# Completion temperature of zero-order oxide desorption in a heating ramp

A substrate covered with a thin oxide is heated at a constant ramp rate until the oxide has left. If the oxide leaves at a rate that does not depend on how much of it remains, the temperature $T_e$ at which the surface becomes clean follows from one integral. For an activation energy much larger than the thermal energy, and a ramp that starts at a temperature $T_0$ low enough that $E_a/kT_0-E_a/kT_e\gg1$, the result is

$$\frac{E_a}{kT_e}\simeq\ln\!\left[\frac{R_0\,k\,T_e^{2}}{b\,N\,E_a}\right].$$

The derivation below gives this relation, a bound on its error, an explicit solution, and the way $T_e$ depends on oxide thickness and ramp rate.

## 1. Premises and conventions

1. The oxide is counted in units per area. At the start there are $N$ units per area. For a film of thickness $d$ with $n_{ox}$ units per volume, $N=n_{ox}d$.
2. Desorption is of zero order: while any oxide remains, the number $n$ of units per area obeys
$$\frac{dn}{dt}=-R_0\,e^{-E_a/kT}.$$
Here $R_0$ is a constant with the dimension of units per area and time, $E_a$ is the activation energy per unit, and $k$ is the Boltzmann constant. $R_0$ and $N$ count the same kind of unit.
3. The surface has one uniform absolute temperature, $T=T_0+bt$, with constant $b>0$.
4. No oxide is formed or returned to the surface during the ramp.
5. At completion $E_a\gg kT$. This premise enters in Section 4 and nowhere before.
6. The ramp starts cold enough that $E_a/kT_0-E_a/kT_e\gg1$. With this premise the starting temperature drops out of the result in Section 5.

Three abbreviations keep the algebra short:

$$A=\frac{E_a}{k},\qquad x=\frac{A}{T}=\frac{E_a}{kT},\qquad \Lambda=\frac{R_0A}{bN}.$$

$A$ is a temperature, while $x$ and $\Lambda$ are pure numbers. A high temperature corresponds to a small $x$.

## 2. From time to temperature

Because $dT=b\,dt$, the rate law becomes

$$\frac{dn}{dT}=-\frac{R_0}{b}\,e^{-A/T}.$$

The right-hand side does not contain $n$, so it can be integrated directly. Setting $n=N$ at $T_0$ and $n=0$ at $T_e$ gives the completion condition

$$\int_{T_0}^{T_e}e^{-A/T}\,dT=\frac{bN}{R_0}.$$

The integrand is positive and tends to 1 at high temperature. The integral therefore grows steadily and without limit as its upper end rises, and the condition has one solution $T_e$ for every positive $N$.

Define

$$J(T)=\int_0^{T}e^{-A/T'}\,dT'.$$

The completion condition then reads $J(T_e)-J(T_0)=bN/R_0$. It is useful to solve first the simpler problem

$$J(T_*)=\frac{bN}{R_0},$$

which corresponds to a ramp starting at absolute zero. Section 5 bounds the difference between $T_*$ and $T_e$.

## 3. The integral

Substitute $u=A/T'$, so that $dT'=-A\,du/u^2$. The limits $T'=0$ and $T'=T$ become $u=\infty$ and $u=x$, and the minus sign reverses their order:

$$J(T)=A\int_x^\infty\frac{e^{-u}}{u^2}\,du.$$

Now shift the variable by $u=x+v$ and take the factors $e^{-x}$ and $1/x^2$ out of the integral:

$$J(T)=\frac{A\,e^{-x}}{x^2}\,F(x),\qquad F(x)=\int_0^\infty\frac{e^{-v}}{(1+v/x)^2}\,dv.$$

No approximation has been made so far. The factor $F$ can also be written with the exponential integral $E_1(x)=\int_x^\infty e^{-u}u^{-1}du$. Integration by parts gives

$$\int_x^\infty\frac{e^{-u}}{u^2}\,du=\frac{e^{-x}}{x}-E_1(x),$$

and multiplication by $x^2e^x$ yields

$$F(x)=x-x^2e^xE_1(x).$$

### Bounds on the factor $F$

For $v>0$ the denominator $(1+v/x)^2$ exceeds 1, hence $F(x)<\int_0^\infty e^{-v}dv=1$.

For a lower bound, put $w=v/x$ and multiply out:

$$(1+w)^2(1-2w)=1-3w^2-2w^3\le 1\qquad(w\ge0).$$

Division by $(1+w)^2$ gives $1-2w\le(1+w)^{-2}$. Inserting this into the integral and using $\int_0^\infty v\,e^{-v}dv=1$ gives the lower bound. Together,

$$1-\frac{2}{x}<F(x)<1.$$

Thus $F$ tends to 1 as $x$ grows, and its distance from 1 is less than $2kT/E_a$.

## 4. The completion formula

With the result for $J$, the condition $J(T_*)=bN/R_0$ becomes, for $x_*=A/T_*$,

$$x_*^2\,e^{x_*}=\Lambda\,F(x_*).$$

Premise 5 says that $x_*\gg1$, so $F$ is replaced by 1. Call the solution of the resulting equation $x_a$ and the corresponding temperature $T_a=A/x_a$:

$$x_a^2\,e^{x_a}=\Lambda.$$

Take the logarithm, $x_a=\ln(\Lambda/x_a^2)$, and restore the original quantities. Since

$$\frac{\Lambda}{x_a^2}=\frac{R_0A}{bN}\,\frac{T_a^2}{A^2}=\frac{R_0T_a^2}{bNA}=\frac{R_0kT_a^2}{bNE_a},$$

the completion formula is

$$\boxed{\;\frac{E_a}{kT_a}=\ln\!\left[\frac{R_0\,k\,T_a^2}{b\,N\,E_a}\right]\;}$$

The temperature stands on both sides, but the solution is unique: $x+2\ln x$ increases from $-\infty$ to $\infty$ for positive $x$ and therefore equals $\ln\Lambda$ once.

### Two ways to solve it

**Closed form.** The positive square root of $x_a^2e^{x_a}=\Lambda$, divided by 2, is

$$\frac{x_a}{2}\,e^{x_a/2}=\frac{\sqrt\Lambda}{2}.$$

The Lambert function $W(z)$ is defined for $z>0$ as the positive solution of $We^W=z$. Hence

$$T_a=\frac{E_a}{2k\,W\!\left(\tfrac12\sqrt{\Lambda}\right)}.$$

**Iteration.** Start from a guess $x_{(0)}$ and repeat

$$x_{(j+1)}=\ln\Lambda-2\ln x_{(j)}.$$

The solution satisfies $x_a=\ln\Lambda-2\ln x_a$. Subtracting the two equations and applying the mean value theorem to the logarithm gives

$$|x_{(j+1)}-x_a|=\frac{2}{\xi}\,|x_{(j)}-x_a|,$$

with $\xi$ between $x_{(j)}$ and $x_a$. If the first guess differs from $x_a$ by $\delta$ and $x_a-\delta>2$, every later value stays within $\delta$ of $x_a$. Each step then reduces the error by at least the factor $2/(x_a-\delta)$, and the iteration converges.

## 5. Error of the formula

### Replacing $F$ by 1

The logarithms of the equations for $x_*$ and $x_a$ differ by

$$(x_a-x_*)+2\ln\frac{x_a}{x_*}=-\ln F(x_*).$$

The right-hand side is positive because $F<1$. Both terms on the left have the same sign, so $x_a>x_*$ and therefore $T_a<T_*$: the formula gives a temperature slightly too low.

For $x_*>2$ the lower bound on $F$ and the inequality $-\ln(1-w)\le w/(1-w)$, valid for $0\le w<1$, give

$$x_a-x_*<-\ln F(x_*)<\frac{2}{x_*-2}.$$

Since $T_*/T_a=x_a/x_*$, the relative error obeys

$$0<\frac{T_*-T_a}{T_a}=\frac{x_a-x_*}{x_*}<\frac{2}{x_*(x_*-2)}.$$

The amount of oxide removed is misjudged by a fraction of order $1/x_*$, but the temperature by a fraction of order $1/x_*^2$. The steep exponential makes a small temperature change sufficient to compensate for the factor $F$.

### The starting temperature

For the ramp that starts at $T_0$, the two completion conditions give $J(T_e)-J(T_*)=J(T_0)$. The derivative $J'(T)=e^{-A/T}$ is positive and increases with $T$. Therefore $T_e>T_*$ and

$$J(T_0)=\int_{T_*}^{T_e}e^{-A/T}\,dT>(T_e-T_*)\,e^{-x_*}.$$

With $x_0=A/T_0$, Section 3 gives $J(T_0)=(T_0/x_0)\,e^{-x_0}F(x_0)<(T_0/x_0)\,e^{-x_0}$. Combining the two inequalities,

$$0<T_e-T_*<\frac{T_0}{x_0}\,e^{-(x_0-x_*)}.$$

The starting temperature therefore drops out of the result when $x_0-x_*\gg1$. In that case the oxide lost near $T_0$ is a tiny part of the total.

## 6. Dependence on thickness and ramp rate

The completion condition for $T_*$ contains thickness and ramp rate through the product $bN$. Doubling the oxide thickness at fixed $n_{ox}$ thus has the same effect on $T_*$ as doubling the ramp rate.

To find the slope, write the completion formula as

$$\frac{A}{T_a}+2\ln\frac{A}{T_a}=\ln(R_0A)-\ln(bN),$$

where each logarithm is taken of the numerical value in a fixed set of units. Differentiation at constant $A$ and $R_0$ gives

$$-(x_a+2)\,\frac{dT_a}{T_a}=-\,d\ln(bN),$$

and hence

$$\frac{dT_a}{d\ln(bN)}=\frac{T_a}{x_a+2}.$$

The slope of an approximate formula needs its own check. Differentiating the unapproximated condition $J(T_*)=bN/R_0$ gives

$$\frac{dT_*}{d\ln(bN)}=\frac{J(T_*)}{J'(T_*)}=\frac{T_*}{x_*}F(x_*).$$

At equal temperature this expression and $T/(x+2)$ both lie between $(1-2/x)\,T/x$ and $T/x$. They agree to leading order in $1/x$.

### Finite changes

Let $bN$ increase by a factor $f>1$, and let the solution change from $(T_1,x_1)$ to $(T_2,x_2)$. In terms of temperature the slope is

$$\frac{T_a}{x_a+2}=\frac{T_a^2}{A+2T_a},$$

which increases with $T_a$. The curve of $T_a$ against $\ln(bN)$ therefore bends upward and lies above its tangent. This gives a lower limit on $T_2$.

For an upper limit, subtract the two completion formulas:

$$(x_1-x_2)+2\ln\frac{x_1}{x_2}=\ln f.$$

Both terms on the left are positive, so $x_2>x_1-\ln f$. Together, for $\ln f<x_1$,

$$T_1\left(1+\frac{\ln f}{x_1+2}\right)<T_2<\frac{T_1}{1-(\ln f)/x_1}.$$

For $\ln f\ll x_1$ both limits describe the same behavior: the completion temperature rises in proportion to the logarithm of thickness or ramp rate, with a slope of about $T_1/x_1$. For larger factors the rise is faster than this straight line.

## 7. Two consequences for planning a ramp

**The oxide leaves late.** The completion formula is equivalent to

$$R_0e^{-x_a}=\frac{bN}{\Delta T},\qquad \Delta T=\frac{kT_a^2}{E_a}=\frac{T_a}{x_a}.$$

If the desorption rate had its final value throughout, the whole film would leave within a temperature interval $\Delta T$. The temperature at which half the film is gone is also available. Since the zero-order rate does not depend on the remaining amount, removing the first $N/2$ units from a thick film takes the same ramp as removing a complete film of $N/2$ units. The half-removal temperature follows from the completion formula with $N$ replaced by $N/2$.

**Two ramps give the activation energy.** Let equal films with the same $R_0$ and $E_a$ be completed at $T_1$ with ramp rate $b_1$ and at $T_2$ with ramp rate $b_2$. Subtracting their completion formulas removes $R_0$ and $N$:

$$E_a=\frac{k\,\ln\!\left[\dfrac{b_2T_1^2}{b_1T_2^2}\right]}{\dfrac1{T_1}-\dfrac1{T_2}}.$$

This determination needs neither the oxide thickness nor the prefactor.

## 8. Numerical illustration: a model germanium oxide on germanium

A germanium substrate carries a model germanium oxide of thickness 1 nm. The ramp starts at 400 K and rises by 5 K per minute. The kinetic parameters and the density of oxide units are assumed, so the temperatures below belong to this model:

| Assumed quantity | Value |
|---|---|
| Activation energy $E_a$ | 2 eV |
| Prefactor $R_0$ | 10²⁸ cm⁻² s⁻¹ |
| Density of oxide units $n_{ox}$ | 2 × 10²² cm⁻³ |

**Step 1: put the inputs into consistent units.** The ramp rate is $b=$ 0.0833 K/s. The initial coverage is $N=n_{ox}d=$ 2.00 × 10¹⁵ cm⁻². The activation temperature is $A=E_a/k=$ 23209 K.

**Step 2: form the dimensionless number.** These values give $\Lambda=$ 1.39 × 10¹⁸ and $\ln\Lambda=$ 41.78.

**Step 3: solve for $x_a$.** Starting from the guess $x_{(0)}=$ 30, the iteration gives 34.98, then 34.67, then 34.69. The closed form gives $x_a=$ 34.69.

**Step 4: convert to temperature.** The completion formula yields $T_a=A/x_a=$ 669.1 K, or 396.0 °C.

**Step 5: check the approximations.** Solving the equation that retains $F$ gives $T_*=$ 670.1 K, with $F(x_*)=$ 0.947. The formula is thus low by 1.0 K, within the limit of 1.2 K from Section 5. The starting temperature raises the completion temperature by less than 4.8 × 10⁻¹⁰ K. Completion comes 54.0 minutes after the start of the ramp.

The completion formula also gives the effect of changes in the recipe:

| Case | Temperature from the formula (K) | Change (K) |
|---|---|---|
| Half of the original film removed | 656.7 | -12.4 |
| Original film removed | 669.1 | 0 |
| Film of twice the thickness removed | 682.0 | 12.9 |
| Original film, ramp ten times faster | 713.9 | 44.7 |

At the original ramp rate, the second half of the film leaves during the last 2.5 minutes before completion. Inserting the two temperatures for the original and the ten times faster ramp into the formula of Section 7 returns $E_a=$ 2 eV, the value assumed at the outset.

How much hotter must the surface become when the ramp is faster or the oxide thicker? The figure shows $T_a$ from the completion formula against ramp rate for films of 1 nm, 2 nm and 10 nm, with $E_a=$ 2 eV, $R_0=$ 10²⁸ cm⁻² s⁻¹ and $n_{ox}=$ 2 × 10²² cm⁻³ held fixed. On the logarithmic axis each curve is nearly straight with a slight upward bend, and the thickest film reaches at any ramp rate the same $T_a$ as the thinnest film at ten times that rate.

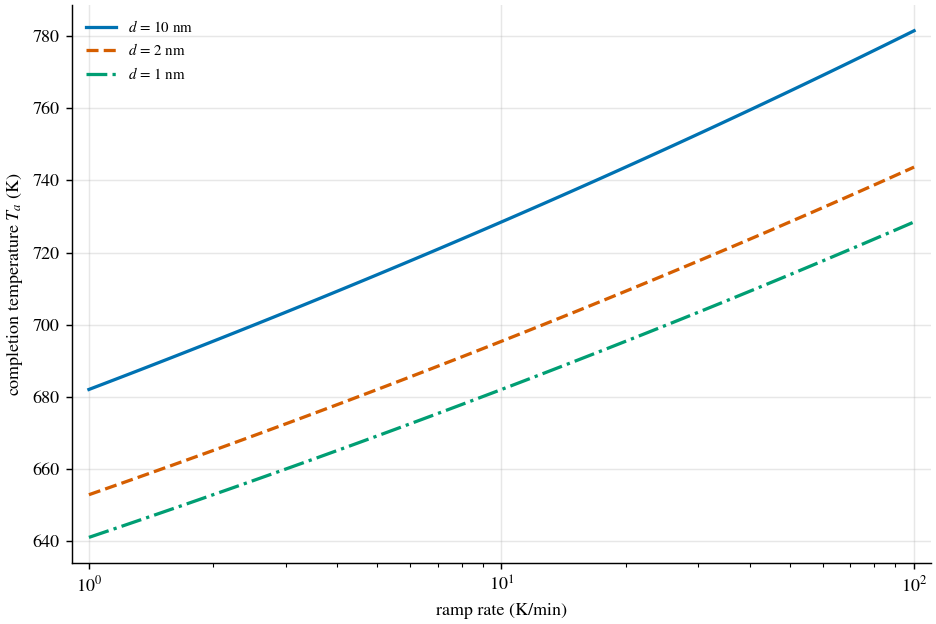

